Incompleteness of three-body atom-centred descriptors

Conventions

A central atom sits at the origin. Its environment is the set of N neighbours inside a cutoff radius r_c. The neighbours belong to one chemical species and occupy distinct points. Neighbour j lies at r_j u_j, where r_j > 0 is its distance and u_j is a unit vector. The angle θ_jk between two neighbours lies between 0 and π, with cos θ_jk = u_j·u_k. Two environments are congruent if a rotation or reflection about the centre, together with a relabelling of the neighbours, turns one into the other.

A descriptor is a list of numbers, computed from the environment, that is the same for congruent environments. It is complete if equal descriptors also imply congruence. An atom-centred model is a function of the descriptor of one atom, and its target is the property of that atom which it is meant to predict. A multiset is a list in which repetitions count and order does not.

Problem 1. What does the power spectrum record?

Take real radial functions R_nl(r) that vanish beyond the cutoff and orthonormal spherical harmonics Y_lm. With a star for complex conjugation, define

c_nlm = Σ_j R_nl(r_j) Y_lm*(u_j).

The power spectrum is p_nn′l = Σ_m c_nlm c_n′lm*, where m runs from −l to l. Express it through distances and angles.

Predict first: how many neighbours can appear together in one term?

Solution. Each coefficient is a single sum over neighbours, so the product is a double sum:

p_nn′l = Σ_j Σ_k R_nl(r_j) R_n′l(r_k) Σ_m Y_lm*(u_j) Y_lm(u_k).

By the addition theorem of spherical harmonics, the sum over m equals (2l + 1)P_l(cos θ_jk)/(4π), where P_l is the Legendre polynomial. Hence

p_nn′l = [(2l + 1)/(4π)] Σ_j Σ_k R_nl(r_j) R_n′l(r_k) P_l(cos θ_jk).   (1)

A term involves the centre and at most two neighbours, which makes three bodies. Let T be the multiset of the N² triples (r_j, r_k, cos θ_jk), including those with j = k. Equation (1) adds up one fixed function over the entries of T. Two environments with the same T therefore have the same power spectrum, for every choice of radial functions and every n, n′ and l.

Problem 2. Do symmetry functions record more?

A radial symmetry function has the form Σ_j g(r_j). An angular symmetry function is a sum over pairs j ≠ k of a function g(r_j, r_k, r_jk, cos θ_jk), where r_jk is the distance between the two neighbours. Show that T fixes both kinds. Then show that, for neighbours at one known distance r, the power spectrum fixes T.

Predict first: does the extra argument r_jk bring new information?

Solution. It brings none, because the law of cosines gives

r_jk² = r_j² + r_k² − 2 r_j r_k cos θ_jk.

Since no two neighbours coincide, the entries of T with j = k are those with equal distances and cosine 1. These entries supply the radial functions, and the remaining entries supply the angular ones. From here on, a three-body descriptor means any descriptor that is fixed by T.

For the second part, suppose that for each l some R_nl(r) is nonzero. Equation (1) then yields the sums

L_l = Σ_j Σ_k P_l(cos θ_jk),

beginning with L_0 = N². The power cos^q θ is a linear combination of P_0 to P_q, so the L_l give the power sums of the cosines. By Newton's identities, the power sums up to order N² fix the polynomial whose roots are the N² cosines. For equidistant neighbours, the power spectrum taken to that order and the multiset T thus carry the same information.

Problem 3. What is missing from T?

Keep all neighbours at the distance r. Show that the labelled table of cosines C_jk = u_j·u_k fixes the environment up to congruence. Then decide whether T does so for N ≤ 3.

Predict first: if the angles are handed over without their labels, can three of them be put back in an inequivalent way?

Solution. Let two sets of directions u_j and u′_j have the same table C. For any real coefficients a_j,

|Σ_j a_j u_j|² = Σ_j Σ_k a_j a_k C_jk = |Σ_j a_j u′_j|².

A combination that vanishes for one set therefore vanishes for the other. The assignment u_j → u′_j extends to a well-defined linear map between the two spans, and this map preserves lengths. Matching orthonormal bases of the orthogonal complements extends it to a rotation or reflection of space, so the environments are congruent.

The multiset T contains the entries of C without saying which pair each belongs to. With one or two neighbours there is nothing to assign. With three, each angle belongs to the pair that omits one particular neighbour, so permuting the neighbours produces every ordering of the three angles. Hence T fixes an equidistant environment with N ≤ 3.

With four neighbours there are six pairs. Six distinct angles have 6! orderings, whereas there are 4! relabellings, and the argument breaks down. An equidistant counterexample needs at least four neighbours, and it needs two inequivalent orderings that can both be realised by vectors in space.

Problem 4. Two environments with one multiset

Mark twelve equally spaced positions on a circle of radius r about the centre. Position n lies at the azimuth nπ/6, so one step is 30°. Place four neighbours at

A = {0, 1, 4, 6}   or   B = {0, 1, 3, 7}.

Find T for both environments.

Predict first: which angles occur in A, and does any of them occur twice?

Solution. The angle between positions n and n′ is dπ/6, where d is the smaller of |n − n′| and 12 − |n − n′|. Positions 0 and 7, for instance, have d = 5. The six pairs of each environment sort as follows.

d = 1:   (0, 1) in A,   (0, 1) in B
d = 2:   (4, 6) in A,   (1, 3) in B
d = 3:   (1, 4) in A,   (0, 3) in B
d = 4:   (0, 4) in A,   (3, 7) in B
d = 5:   (1, 6) in A,   (0, 7) in B
d = 6:   (0, 6) in A,   (1, 7) in B

Every separation from 1 to 6 occurs once in each. In both environments T consists of four copies of (r, r, 1) and two copies of (r, r, cos(dπ/6)) for each d. Both therefore have

L_l = 4 + 2 Σ_d P_l(cos(dπ/6)),   d = 1, …, 6,

which gives L_1 = 2, L_2 = 7, L_3 = 2 and L_4 = 5.6875. The agreement holds for every l, and by Problems 1 and 2 it extends to every power-spectrum component and every radial or angular symmetry function.

Problem 5. Are A and B congruent?

Decide the question, and construct a number that is the same for congruent environments but separates A from B.

Predict first: in the list above, do the pairs with d = 1 and d = 2 share a neighbour?

Solution. In B they share the neighbour at position 1, while in A they are disjoint. A congruence preserves every angle and maps pairs with a common neighbour to pairs with a common neighbour. Each separation occurs once, so a congruence would have to map these two pairs of A onto those of B, which is impossible. The environments are not congruent, and every three-body descriptor is incomplete.

To turn the sharing of a neighbour into a number, sum each row of C before squaring:

Q = Σ_j (Σ_k cos θ_jk)² = Σ_j (u_j·S)²,   with S = Σ_k u_k.   (2)

Rotations, reflections and relabellings leave Q unchanged. Its expansion contains the products cos θ_jk cos θ_ji, which involve up to three neighbours and the centre, so Q is a four-body quantity.

In A the directions at positions 0 and 6 cancel, and S is the sum of the perpendicular directions at positions 1 and 4. Each of these two has u_j·S = 1. Position 0 has u_j·S = cos(π/6) + cos(2π/3) = (√3 − 1)/2, and position 6 has the negative of this value.

In B the directions at positions 1 and 7 cancel, and S is the sum of the perpendicular directions at positions 0 and 3. These again contribute 1 each. Position 1 has u_j·S = cos(π/6) + cos(π/3) = (√3 + 1)/2, and position 7 has the negative. Adding the squares gives

Q_A = 4 − √3,   Q_B = 4 + √3.

Problem 6. What does this cost a model?

Two environments A and B have the same T, and a target takes the values τ_A and τ_B on them. Find the least error that a model built on a three-body descriptor can achieve on the pair.

Predict first: can more parameters or more training data lower this error?

Solution. The model receives the same input twice and returns the same number f twice. The triangle inequality gives

|τ_A − τ_B| ≤ |f − τ_A| + |f − τ_B|.

The larger of the two terms on the right is at least half their sum, so

max(|f − τ_A|, |f − τ_B|) ≥ |τ_A − τ_B|/2.   (3)

Pause again: which value of f would a least-squares fit to the two environments select?

With the mean τ_m = (τ_A + τ_B)/2, completing the square gives

[(f − τ_A)² + (f − τ_B)²]/2 = (f − τ_m)² + (τ_A − τ_B)²/4.

The fit selects f = τ_m, which attains the bound (3). The root-mean-square error on the pair has the same lower bound, |τ_A − τ_B|/2. The derivation used nothing about the model except that it is a function of the descriptor. The bound therefore holds for any functional form, any number of parameters and any training set.

Problem 7. Must the neighbours lie in a plane?

Both A and B contain an opposite pair and a perpendicular pair. Keep this structure, choose a unit vector e = (x, y, z) with xy ≠ 0, and place four neighbours at the distance r in the directions

u_1 = e,   u_2 = −e,   u_3 = (1, 0, 0),   u_4 = (0, σ, 0),

where σ is +1 or −1. Call the two environments E₊ and E₋. Compare their multisets and their values of Q.

Predict first: what happens to the six cosines when u_4 is reversed?

Solution. The cosines are

C_12 = −1,   C_13 = x,   C_23 = −x,   C_14 = σy,   C_24 = −σy,   C_34 = 0.

Reversing u_4 exchanges C_14 with C_24 and leaves the others unchanged, so E₊ and E₋ have the same T. The sum of the directions is S = (1, σ, 0), and its four projections u_j·S are x + σy, −(x + σy), 1 and 1. Equation (2) gives

Q = 2 + 2(x + σy)²,   Q₊ − Q₋ = 8xy.   (4)

Since xy ≠ 0, the two environments are not congruent. The direction of e has two free parameters, so the counterexamples form a continuous family, and its members with z ≠ 0 are not planar.

For x = √3/2, y = 1/2 and z = 0, the vector e points to position 1 of the circle. Then E₊ occupies {0, 1, 3, 7} and is B. The environment E₋ occupies {0, 1, 7, 9}, which the reflection n → 1 − n (modulo 12) turns into A.

A second pair has x = y = 1/2 and z = 1/√2. It is not planar, and its smallest angle is π/3.

Problem 8. Which predictions for CH₄ does the bound cover?

Put carbon at the centre and hydrogen atoms at the positions of A or B, with an assumed bond length r = 1.1 Å and a cutoff r_c > r. Decide whether (3) applies to a property of the carbon atom, and whether it applies to a total energy written as a sum of models centred on all five atoms.

Predict first: the carbon atom has the same multiset in both molecules, but do the hydrogen atoms?

Solution. The carbon environments are A and B themselves. The bound (3) therefore applies to any carbon property that is predicted from a three-body descriptor of the carbon atom.

Two hydrogen atoms separated by the angle θ are a distance 2r sin(θ/2) apart. The separation d = 1 gives 0.569 Å, and d = 2 gives 1.10 Å, equal to r. Both distances lie inside the cutoff. In B the hydrogen atom at position 1 has hydrogen neighbours at both distances. In A no hydrogen atom does, because the two pairs are disjoint.

The multisets centred on the hydrogen atoms thus differ between the molecules, and a sum over all five atoms can receive different inputs. The argument of Problem 6 then gives no bound on that total energy. 

Problem 9. A carbon-centred target

Describe the distorted molecule by the following tight-binding model. The basis is orthonormal and consists of s, p_x, p_y and p_z on carbon and one s orbital on each hydrogen atom. All on-site energies are zero, and there is no hopping between hydrogen atoms. Hydrogen atom j couples to the four carbon orbitals with the matrix elements −t(1, u_j), where the assumed hopping energy is t = 5 eV. Eight electrons fill the levels from the bottom, two to a level.

Define the carbon site energy ε as the sum, over all levels, of occupation times energy times the weight of the level on carbon. Find ε for E₊ and E₋ in terms of the roots of a polynomial.

Predict first: each matrix element involves one bond, so can the levels depend on more than T?

Solution. Let W be the 4 × 4 matrix whose column j is (1, u_j). The Hamiltonian has the block −tW between carbon and hydrogen orbitals, the transposed block −tWᵀ, and zeros elsewhere. The matrix G = WᵀW has the entries

G_jk = 1 + cos θ_jk,

and its eigenvalues μ are non-negative.

Take a normalised eigenvector v of G with μ > 0. The vector w = Wv/√μ is normalised too, and Wᵀw = √μ v. The states with carbon part w/√2 and hydrogen part ±v/√2 are then eigenstates with the energies ∓t√μ and the carbon weight 1/2. All remaining levels lie at zero energy.

There are at most four negative levels, so each holds two electrons. Any electrons left over occupy levels of zero energy and add nothing to ε. Hence

ε = −t Σ_i √μ_i,   (5)

where the sum runs over the four eigenvalues of G. Congruent environments have the same eigenvalues and the same ε.

To find the eigenvalues, split G into 2 × 2 blocks with the cosines of Problem 7. Let I be the unit matrix and X the matrix with zeros on the diagonal and ones off it. The diagonal blocks of G are 2I and 2I + X. The upper right block D has the rows (1 + x, 1 + σy) and (1 − x, 1 − σy). The product DᵀD has the diagonal entries 2 + 2x² and 2 + 2y² and the off-diagonal entry 2 + 2σxy.

With ν = μ − 2, the block determinant formula gives the characteristic polynomial

χ = det(ν²I − νX − DᵀD) = (ν² − 2 − 2x²)(ν² − 2 − 2y²) − (ν + 2 + 2σxy)².

Before expanding, predict how many coefficients will depend on σ.

Substituting ν = μ − 2 and x² + y² = 1 − z² leaves σ in one coefficient:

χ(μ) = μ⁴ − 8μ³ + (17 + 2z²)μ² − (8 + 8z² + 4σxy)μ + 4z².   (6)

By Newton's identities, Σ μ_i and Σ μ_i² are the same for E₊ and E₋, while Σ μ_i³ differs by 24xy. By (4), this difference is 3(Q₊ − Q₋). The levels thus depend on the four-body quantity Q, which T does not fix.

Problem 10. The error on distorted CH₄

Evaluate the carbon site energies and the bound (3) for the planar pair A, B and for the non-planar pair of Problem 7.

Predict first: will the bound vanish once the hydrogen atoms leave the plane?

Solution. For the planar pair, z = 0 and 4xy = √3. One root of (6) is zero, and the other three solve

μ³ − 8μ² + 17μ − (8 + σ√3) = 0,

with σ = −1 for A and σ = +1 for B. The roots and the site energies from (5) are

A:   μ = 0.4642, 2.9340, 4.6017;   ε_A = -22.697 eV
B:   μ = 0.9379, 2.0847, 4.9774;   ε_B = -23.217 eV

The site energies differ by 0.519 eV. The best common prediction is their mean, -22.957 eV, which misses each by 0.260 eV.

For the non-planar pair, z² = 1/2 and 4xy = 1, and (6) factorises:

σ = +1:   χ = (μ² − 3μ + 2)(μ² − 5μ + 1)
σ = −1:   χ = (μ² − 3μ + 1)(μ² − 5μ + 2)

If a quadratic has positive roots with sum a and product b, the square roots of its roots add up to √(a + 2√b), as squaring their sum shows. Equation (5) then gives

ε₊ = −t(1 + √2 + √7) = -25.300 eV,
ε₋ = −t(√5 + √(5 + 2√2)) = -25.170 eV.

Half their difference is 0.065 eV, which is smaller than the planar bound but not zero.

The bound falls steadily as e tilts out of the plane, but it vanishes only at z = 1, where xy = 0 and the two environments become congruent. The curves show |ε₊ − ε₋|/2 from (5) and (6) against z, for t = 5 eV and three fixed azimuths φ of e, with tan φ = y/x. The planar pair lies at z = 0 on the curve for φ = π/6, and the non-planar pair at z = 1/√2 on the curve for φ = π/4.

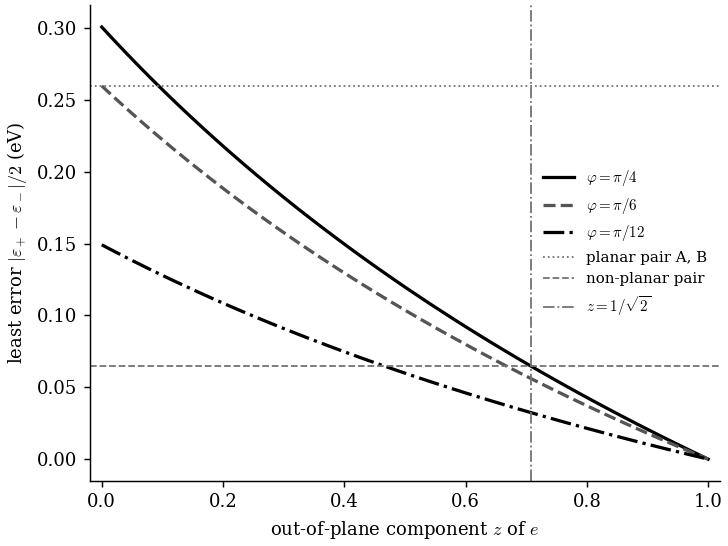

By (5), both bounds are proportional to t. The same model with silicon at the centre and an assumed t = 3 eV describes a distorted molecule of the process gas SiH₄, with bounds of 0.156 eV for the planar pair and 0.039 eV for the non-planar pair. All these energies belong to the tight-binding model with its assumed parameters.

For the CH₄ model, any function of the carbon atom's power spectrum or of its radial and angular symmetry functions errs in the carbon site energy by at least 0.260 eV on one of the two planar geometries, and by at least 0.065 eV on one of the two non-planar geometries.